Dear colleague,

For triiodide on platinum the Warburg coefficient carries the squares of the stoichiometric factors, so that iodide counts ninefold in your diffusion tail. Here is the derivation, from the premises to a worked case.

## Premises and conventions

Write the electrode reaction, read as a reduction, as

$$\nu_O\,\mathrm{O} + n\,e^- \rightleftharpoons \nu_R\,\mathrm{R}.$$

For $\mathrm{I_3^-} + 2e^- \rightleftharpoons 3\,\mathrm{I^-}$ this means $\nu_O=1$, $\nu_R=3$, $n=2$. The subscripts O and R label the species, while a plain $R$ is the gas constant. Currents are positive for oxidation. The premises are these.

1. The electrode is flat, with area $A$, and the solution fills the half-space $x>0$. The species move by diffusion alone, with constant coefficients $D_O$ and $D_R$. They react at the electrode and nowhere else, so the equilibrium of triiodide with free iodine is left out.
2. Without a perturbation the cell is at equilibrium, with uniform concentrations $c_O^*$ and $c_R^*$. Activity coefficients are constant. The overpotential $\eta$ is the electrode potential, without the ohmic drop, minus its equilibrium value for these bulk concentrations.
3. With $f=F/(RT)$ and surface concentrations $c_O$, $c_R$, the faradaic current obeys a Butler-Volmer law,

$$I_F = I_0\,g\left[\left(\frac{c_R}{c_R^*}\right)^{\nu_R}e^{(1-\alpha)nf\eta}-\left(\frac{c_O}{c_O^*}\right)^{\nu_O}e^{-\alpha nf\eta}\right].$$

Here $I_0$ is the exchange current, and $g(c_O,c_R)$ is a smooth positive function that equals 1 at the bulk concentrations. It lets the reaction orders differ from the stoichiometric factors, as long as both directions share the difference.

4. The double layer has a constant capacitance $C_{dl}$, and its charging current adds to $I_F$. The solution adds a series resistance $R_s$.
5. The perturbation is small, so that products of small quantities are dropped. Each small quantity is the real part of an amplitude times $e^{j\omega t}$, with $\omega>0$. Amplitudes carry a hat.

The rate law agrees with thermodynamics. Setting $I_F=0$ gives

$$nf\eta=\ln\frac{(c_O/c_O^*)^{\nu_O}}{(c_R/c_R^*)^{\nu_R}},$$

which is the Nernst equation written relative to the bulk state.

## Step one: linearise the kinetics

Set $c_O=c_O^*+\delta c_O$ and $c_R=c_R^*+\delta c_R$. To first order,

$$\left(\frac{c_R}{c_R^*}\right)^{\nu_R}e^{(1-\alpha)nf\eta}\approx 1+\nu_R\frac{\delta c_R}{c_R^*}+(1-\alpha)nf\eta,$$

$$\left(\frac{c_O}{c_O^*}\right)^{\nu_O}e^{-\alpha nf\eta}\approx 1+\nu_O\frac{\delta c_O}{c_O^*}-\alpha nf\eta.$$

In the difference the ones cancel, and the two potential terms add up to $nf\eta$, whatever $\alpha$ is. The bracket is therefore itself of first order. The change of $g$ multiplies it and gives a second-order term, which is dropped. In amplitudes,

$$\frac{\hat I_F}{I_0}=nf\hat\eta+\nu_R\frac{\hat c_R}{c_R^*}-\nu_O\frac{\hat c_O}{c_O^*}.$$

Solved for the overpotential, this reads

$$\hat\eta=\frac{RT}{nF}\left[\frac{\hat I_F}{I_0}+\nu_O\frac{\hat c_O}{c_O^*}-\nu_R\frac{\hat c_R}{c_R^*}\right].$$

What remains is to express the surface concentrations through the current.

## Step two: solve the diffusion problem

For either species Fick's second law becomes

$$j\omega\,\hat c(x)=D\,\frac{d^2\hat c}{dx^2}.$$

Its solutions are $e^{\pm\kappa x}$ with $\kappa=\sqrt{j\omega/D}=(1+j)\sqrt{\omega/(2D)}$. The growing one is excluded because the disturbance must vanish far from the electrode. Hence $\hat c(x)=\hat c(0)\,e^{-\kappa x}$, whose magnitude falls by a factor $e$ over the length

$$\delta=\sqrt{2D/\omega}.$$

The electrode fixes the fluxes. For $n$ moles of electrons released in oxidation, $\nu_R$ moles of R vanish and $\nu_O$ moles of O appear. Since the flux in the direction of $+x$ is $-D\,d\hat c/dx$,

$$-D_O\frac{d\hat c_O}{dx}\bigg|_{0}=\frac{\nu_O\hat I_F}{nFA},\qquad -D_R\frac{d\hat c_R}{dx}\bigg|_{0}=-\frac{\nu_R\hat I_F}{nFA}.$$

For the decaying solution the left sides are $D\kappa\,\hat c(0)=\sqrt{j\omega D}\,\hat c(0)$. The surface amplitudes are thus

$$\hat c_O(0)=\frac{\nu_O\hat I_F}{nFA\sqrt{j\omega D_O}},\qquad \hat c_R(0)=-\frac{\nu_R\hat I_F}{nFA\sqrt{j\omega D_R}}.$$

## Step three: assemble the faradaic impedance

Insert these amplitudes into the expression for $\hat\eta$. The minus sign of $\hat c_R$ meets the minus sign in the kinetics, so both species raise the impedance:

$$Z_F=\frac{\hat\eta}{\hat I_F}=\frac{RT}{nFI_0}+\frac{RT}{n^2F^2A\sqrt{j\omega}}\left[\frac{\nu_O^2}{c_O^*\sqrt{D_O}}+\frac{\nu_R^2}{c_R^*\sqrt{D_R}}\right].$$

One factor $\nu$ comes from the flux and the other from the exponent in the rate law. With $1/\sqrt j=(1-j)/\sqrt2$ the result takes the form

$$Z_F=R_{ct}+\sigma(1-j)\,\omega^{-1/2},\qquad R_{ct}=\frac{RT}{nFI_0},$$

$$\boxed{\;\sigma=\frac{RT}{\sqrt2\,n^2F^2A}\left[\frac{\nu_O^2}{c_O^*\sqrt{D_O}}+\frac{\nu_R^2}{c_R^*\sqrt{D_R}}\right]\;}$$

For your couple the bracket is $1/(c_O^*\sqrt{D_O})+9/(c_R^*\sqrt{D_R})$. The iodide term is the larger one as long as $c_R^*/c_O^*<9\sqrt{D_O/D_R}$.

**If the slow step runs more than once.** Suppose the rate-determining step occurs $s$ times per overall reaction, as a one-electron step with $s=2$ would here. Let the rate law then have $\nu_O$, $\nu_R$ and $n$ in its exponents all divided by $s$, which leaves its zero-current condition unchanged. The linearised bracket is divided by $s$ as a whole, so

$$\hat\eta=\frac{RT}{nF}\left[\frac{s\hat I_F}{I_0}+\nu_O\frac{\hat c_O}{c_O^*}-\nu_R\frac{\hat c_R}{c_R^*}\right].$$

The charge-transfer resistance becomes $sRT/(nFI_0)$, and $\sigma$ stays as it was. An exchange current that you extract from $R_{ct}$ therefore depends on the assumed $s$. Below, $s=1$.

## Step four: add the double layer and the solution

The total current is $I=I_F+C_{dl}\,d\eta/dt$, or in amplitudes

$$\hat I=\left(\frac{1}{Z_F}+j\omega C_{dl}\right)\hat\eta.$$

The measured potential amplitude is $\hat E=\hat\eta+R_s\hat I$. Division by $\hat I$ gives the Randles impedance:

$$\boxed{\;Z=R_s+\frac{1}{j\omega C_{dl}+\dfrac{1}{R_{ct}+\sigma(1-j)\omega^{-1/2}}}\;}$$

Once $R_s$ and $C_{dl}$ are known, you can undo the last step at each frequency:

$$Z_F=\left[\frac{1}{Z-R_s}-j\omega C_{dl}\right]^{-1}.$$

Within the model, $\mathrm{Re}\,Z_F$ and $-\mathrm{Im}\,Z_F$ plotted against $\omega^{-1/2}$ are then two parallel lines of slope $\sigma$, separated by $R_{ct}$.

## Step five: the low-frequency line

Let $u=\sqrt\omega$ and $N=uZ_F=\sigma(1-j)+R_{ct}u$. Then

$$Z-R_s=\frac1u\,\frac{N}{1+jC_{dl}uN}=\frac1u\left[N-jC_{dl}uN^2-C_{dl}^2u^2N^3+\dots\right],$$

a geometric series that converges for $C_{dl}u|N|<1$, hence at low enough frequency. The powers needed are

$$N^2=-2j\sigma^2+2\sigma(1-j)R_{ct}u+\dots,\qquad N^3=-2(1+j)\sigma^3+\dots$$

Collecting equal powers of $u$, and using $j(1-j)=1+j$, gives

$$Z=R_s+R_{ct}-2\sigma^2C_{dl}+\frac{\sigma(1-j)}{\sqrt\omega}-2(1+j)\,\sigma C_{dl}\left(R_{ct}-\sigma^2C_{dl}\right)\sqrt\omega+O(\omega).$$

The constant $-2\sigma^2C_{dl}$ sits in the real part. As $\omega\to0$ the terms in $\sqrt\omega$ vanish, and the real and imaginary parts are tied by the asymptote

$$-\mathrm{Im}\,Z=\mathrm{Re}\,Z-R_s-R_{ct}+2\sigma^2C_{dl}.$$

In the plane of $-\mathrm{Im}\,Z$ against $\mathrm{Re}\,Z$ this line has unit slope and meets the real axis at $R_s+R_{ct}-2\sigma^2C_{dl}$.

The next term shows where the constant can be read. Define the gap $\Delta=-\mathrm{Im}\,Z-(\mathrm{Re}\,Z-R_s-R_{ct})$. The expansion gives

$$\Delta=2\sigma^2C_{dl}+4\sigma C_{dl}\left(R_{ct}-\sigma^2C_{dl}\right)\sqrt\omega+O(\omega).$$

For $R_{ct}>\sigma^2C_{dl}$ the first term exceeds the second when $\sigma\omega^{-1/2}>2(R_{ct}-\sigma^2C_{dl})$. The frequency must thus be low enough for the diffusion part to outgrow about twice the charge-transfer resistance when $\sigma^2C_{dl}\ll R_{ct}$.

## A worked case: triiodide and iodide on platinum

Take a model platinum counter electrode of area 1 cm² at 298.15 K, measured against a reference electrode. The solution holds 1 mol/m³ of triiodide and 10 mol/m³ of iodide. The remaining parameters are assumed:

- diffusion coefficients $D_O=$ 10⁻⁵ cm²/s and $D_R=$ 1.5 × 10⁻⁵ cm²/s;
- an exchange current density of 1 mA/cm², so that $I_0$ is this value times $A$;
- $C_{dl}=$ 20 µF and $R_s=$ 5 Ω;
- a solution depth of 2 mm.

**The coefficients.** The formulas give $R_{ct}=$ 12.8 Ω and $\sigma=$ 25.8 Ω s$^{-1/2}$. Although iodide is ten times more concentrated, it supplies 42.4 % of $\sigma$. The concentration ratio below which it would supply more than half is 7.35. If you set both stoichiometric factors to 1 while keeping $n=2$, you would get 16.1 Ω s$^{-1/2}$, which is 62.3 % of the correct value, and iodide would seem to supply 7.55 %.

**The spectrum.** With $\omega=2\pi\times$ frequency, the full Randles formula gives:

| Frequency (Hz) | $\sigma\omega^{-1/2}$ (Ω) | $\mathrm{Re}\,Z$ (Ω) | $-\mathrm{Im}\,Z$ (Ω) |
|---|---|---|---|
| 0.01 | 103 | 121 | 103 |
| 1 | 10.3 | 28.1 | 10.4 |
| 100 | 1.03 | 18.1 | 3.28 |
| 10000 | 0.103 | 5.05 | 0.792 |

**The asymptote.** The constant $2\sigma^2C_{dl}$ is 0.0267 Ω. At the lowest frequency the full formula gives a gap $\Delta$ of 0.0335 Ω, and the two-term expansion gives 0.0333 Ω. The constant is the larger of the two terms there, as the condition on $\sigma\omega^{-1/2}$ requires.

Step four, which adds the double layer and the solution to the faradaic impedance, is plotted here for the worked case as $\mathrm{Re}\,Z$ and $-\mathrm{Im}\,Z$ against frequency, with $R_{ct}=$ 12.8 Ω, $\sigma=$ 25.8 Ω s$^{-1/2}$, $C_{dl}=$ 20 µF and $R_s=$ 5 Ω held fixed. At low frequency $-\mathrm{Im}\,Z$ follows the diffusion part $\sigma\omega^{-1/2}$. Towards high frequency it leaves that line and passes through a maximum, while $\mathrm{Re}\,Z$ falls to $R_s$.

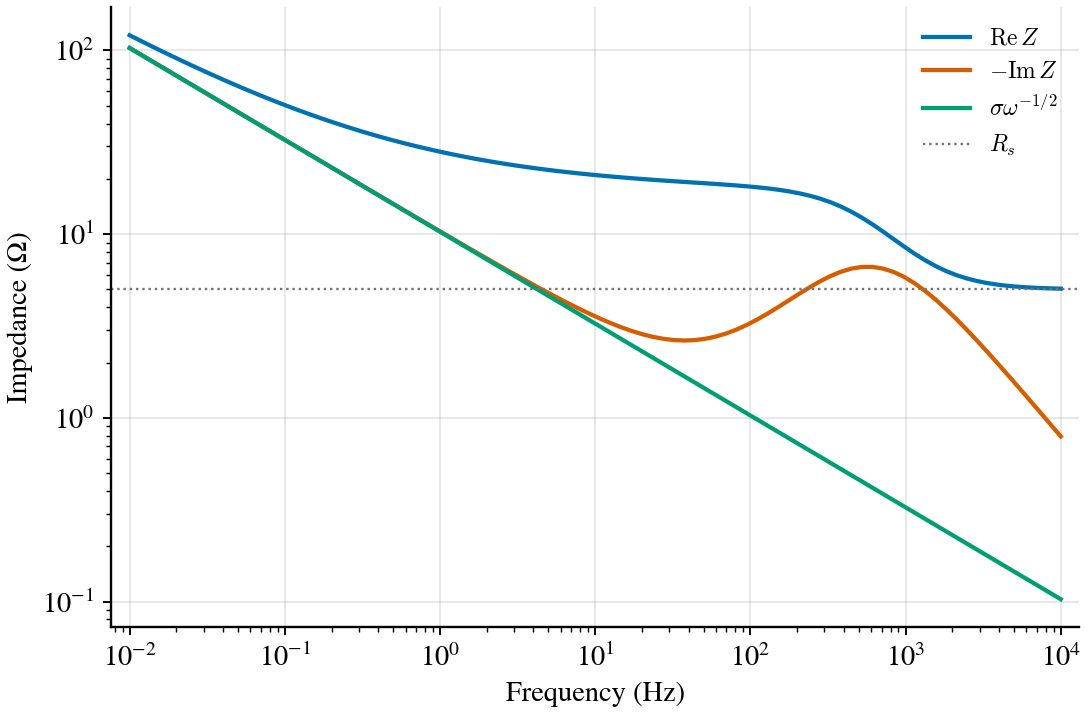

**The premises at the lowest frequency.** The decay length is 178 µm for triiodide and 219 µm for iodide. At the far wall the iodide disturbance of the half-space solution has fallen to a fraction 1.06 × 10⁻⁴ of its surface value. For an overpotential amplitude of 1 mV, the faradaic current amplitude is $|\hat\eta|/|Z_F|$, and the three small quantities of the linearisation are

- $nf|\hat\eta|=$ 0.0778,
- $\nu_O|\hat c_O(0)|/c_O^*=$ 0.0422,
- $\nu_R|\hat c_R(0)|/c_R^*=$ 0.0310.

All three lie below one tenth, and the terms dropped from the rate law are of second order in them.